## Mixed group-V incorporation

**Notation.** A III–V alloy grows with two group-V species, A and B. A fraction $x$ of its group-V sites holds A, and $1-x$ holds B. All rates are per unit surface area.

- $G$: rate at which group-III atoms are incorporated.
- $F_A, F_B>0$: usable atomic fluxes. They count atoms, not molecules, and include only atoms that enter the surface reservoir.
- $N_A, N_B$: areal densities of mobile group-V atoms in the reservoir.
- $s$: areal density of vacant group-V sites.

### 1. Premises

1. Growth is group-III limited. Each incorporated group-III atom creates one group-V site, and $F_A+F_B>G$.
2. A reservoir atom of species $i$ fills a vacant site at rate $\kappa_i s N_i$.
3. Desorption is first order, with rate $d_iN_i$.
4. An incorporated atom stays in the crystal. There is no other loss from the reservoir.
5. The coefficients $\kappa_i, d_i>0$ do not depend on $x$, and growth is steady.

Define the ratio of incorporation-to-desorption coefficients

$$r=\frac{\kappa_A/d_A}{\kappa_B/d_B}.$$

### 2. Balances

Premises 1–4 give

$$\dot N_A=F_A-d_AN_A-\kappa_A sN_A,\qquad \dot N_B=F_B-d_BN_B-\kappa_B sN_B,$$

$$\dot s=G-s(\kappa_AN_A+\kappa_BN_B).$$

In the steady state $\dot s=0$, so the total group-V incorporation rate is $G$. By the definition of $x$, its two parts are

$$\kappa_AsN_A=xG,\qquad \kappa_BsN_B=(1-x)G. \tag{1}$$

Insert these into $\dot N_A=\dot N_B=0$:

$$N_A=\frac{F_A-xG}{d_A},\qquad N_B=\frac{F_B-(1-x)G}{d_B}. \tag{2}$$

The numerators are the desorbing fluxes: supply minus consumption by the crystal.

### 3. Incorporation equation

Divide the two parts of (1). The common factor $s$ cancels:

$$\frac{x}{1-x}=\frac{\kappa_AN_A}{\kappa_BN_B}.$$

Insert (2) and collect the coefficients into $r$:

$$\boxed{\frac{x}{1-x}=r\,\frac{F_A-xG}{F_B-(1-x)G}} \tag{3}$$

The unknown $x$ stands on both sides because incorporation depletes the reservoir that feeds it.

### 4. The physical root

Set $a=F_A/G$ and $b=F_B/G$. Cross-multiplying (3) gives $f(x)=0$ with

$$f(x)=x(b-1+x)-r(1-x)(a-x)=(1-r)x^2+p\,x-ra,$$

$$p=b-1+r(1+a). \tag{4}$$

**One root in $(0,1)$.** The end values are $f(0)=-ra<0$ and $f(1)=b>0$. A polynomial of degree at most two with opposite signs at the ends of an interval has one root inside it.

**Positive densities.** At this root $x(b-1+x)=r(1-x)(a-x)$. Hence $b-1+x$ and $a-x$ have the same sign or are both zero. Their sum is $a+b-1>0$ by premise 1, so both are positive. Then (2) gives $N_A,N_B>0$, and (1) gives $s>0$. The root therefore belongs to a steady state.

**Closed form.**

$$x=\frac{2ra}{p+\sqrt{p^2+4(1-r)ra}}. \tag{5}$$

The choice of root follows case by case:

- $r<1$: the product of the roots, $-ra/(1-r)$, is negative. The root in $(0,1)$ is the positive one, $\left[-p+\sqrt{p^2+4(1-r)ra}\right]/[2(1-r)]$. Multiplying numerator and denominator by $p+\sqrt{p^2+4(1-r)ra}$ gives (5).
- $r>1$: the parabola opens downward and $f(1)>0$, so the second root exceeds 1. The smaller root is needed, and the same multiplication turns it into (5).
- $r=1$: equation (4) is linear with $p=a+b$, and (5) gives $x=F_A/(F_A+F_B)$.

### 5. Large excess of both species

Keep $r$ and $F_A/F_B$ fixed and let $G/F_A$ and $G/F_B$ tend to zero. Since $0<x<1$, the consumed fluxes $xG$ and $(1-x)G$ vanish relative to $F_A$ and $F_B$. Equation (3) becomes

$$\frac{x_0}{1-x_0}=r\,\frac{F_A}{F_B},\qquad x_0=\frac{rF_A}{rF_A+F_B}. \tag{6}$$

**Sign of the deviation at finite excess.** From (6), $x_0b=ra(1-x_0)$. Therefore

$$f(x_0)=(r-1)\,x_0(1-x_0).$$

On $(0,1)$, $f$ is negative below its root and positive above it. Thus $x<x_0$ for $r>1$, and $x>x_0$ for $r<1$.

**First-order correction.** Multiply $f(x)=0$ by $G$:

$$(1-r)Gx^2+\left[F_B+rF_A-(1-r)G\right]x-rF_A=0.$$

Differentiate with respect to $G$ at fixed fluxes and set $G=0$, $x=x_0$:

$$(1-r)x_0^2+(F_B+rF_A)\frac{dx}{dG}-(1-r)x_0=0.$$

Hence

$$x=x_0-\frac{(r-1)\,x_0(1-x_0)}{F_B+rF_A}\,G+O(G^2). \tag{7}$$

### 6. Flux for a chosen composition

For given $x$ and $F_B>(1-x)G$, equation (3) is linear in $F_A$:

$$F_A=xG+\frac{x}{r(1-x)}\left[F_B-(1-x)G\right]. \tag{8}$$

The first term supplies the crystal. The second replaces the desorbing A atoms.

### 7. Temperature dependence

Let $\kappa_i$ and $d_i$ follow Arrhenius laws with temperature-independent prefactors and activation energies $E_i^{\rm inc}$ and $E_i^{\rm des}$. Then

$$r\propto e^{E/k_BT},\qquad E=(E_A^{\rm des}-E_A^{\rm inc})-(E_B^{\rm des}-E_B^{\rm inc}),$$

so $d\ln r/dT=-E/(k_BT^2)$. Take the logarithm of (3) and differentiate at fixed $F_A$, $F_B$ and $G$:

$$\left[\frac{1}{x(1-x)}+\frac{1}{a-x}+\frac{1}{b-1+x}\right]dx=d\ln r.$$

Therefore

$$\frac{dx}{dT}=-\frac{E}{k_BT^2}\left[\frac{1}{x(1-x)}+\frac{1}{a-x}+\frac{1}{b-1+x}\right]^{-1}. \tag{9}$$

The last two terms in the bracket are positive. At equal $x$, depletion thus reduces the sensitivity below its large-excess value.

### 8. Illustration: GaInAsP on InP at 480 °C

Let A be As and B be P. The target is $x=$ 0.6, with the Ga/In ratio set to lattice-match the layer to InP at this $x$. Lattice matching gives layer and substrate the same areal site density. One monolayer (ML) denotes that density of group-V sites.

Given: $G=$ 1 ML/s and a usable P flux $F_B=$ 3 ML/s. Assumed model parameters: $r=$ 4 at the growth temperature, and $E=$ 0.2 eV. The results below are those of this model.

**Required As flux.** Equation (8) gives $F_A=$ 1.575 ML/s.

**Check in (3).** The desorbing fluxes are 0.975 ML/s of As and 2.60 ML/s of P. Their ratio times $r$ is 1.50, and the target requires $x/(1-x)=$ 1.50.

**Flux from the large-excess rule.** Equation (6) would prescribe $F_A=$ 1.125 ML/s. With this flux, (5) gives $x=$ 0.500 instead of 0.6. The layer is short of As, as the sign result for $r>1$ requires.

Compared with the large-excess rule (6), the full result (5) gives a lower As fraction at the same flux $F_A>0$; both are plotted against $F_A$ for $G=$ 1 ML/s, $F_B=$ 3 ML/s and $r=$ 4. The full curve therefore reaches the target composition only at a higher As flux than the rule prescribes.

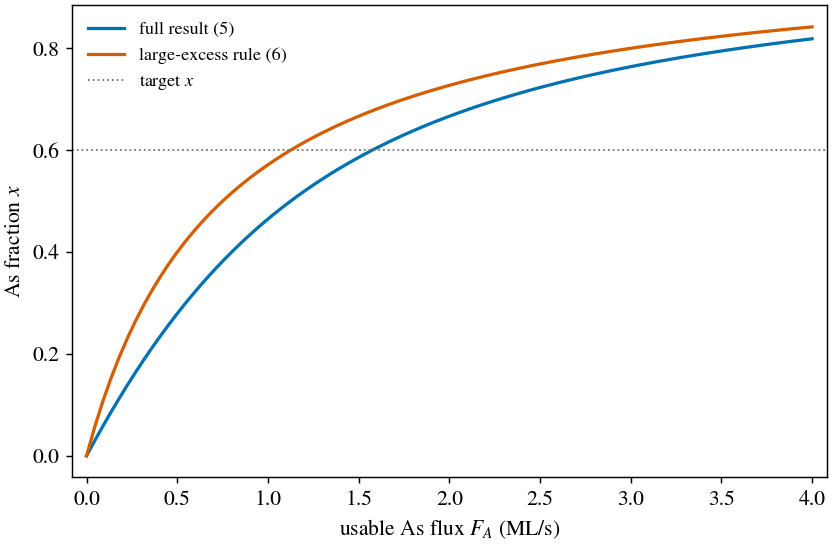

**Temperature.** At the As flux from (8), equation (9) gives $dx/dT=$ −7.34 × 10⁻⁴ K$^{-1}$. To first order, a rise of 10 K changes $x$ by −0.00734.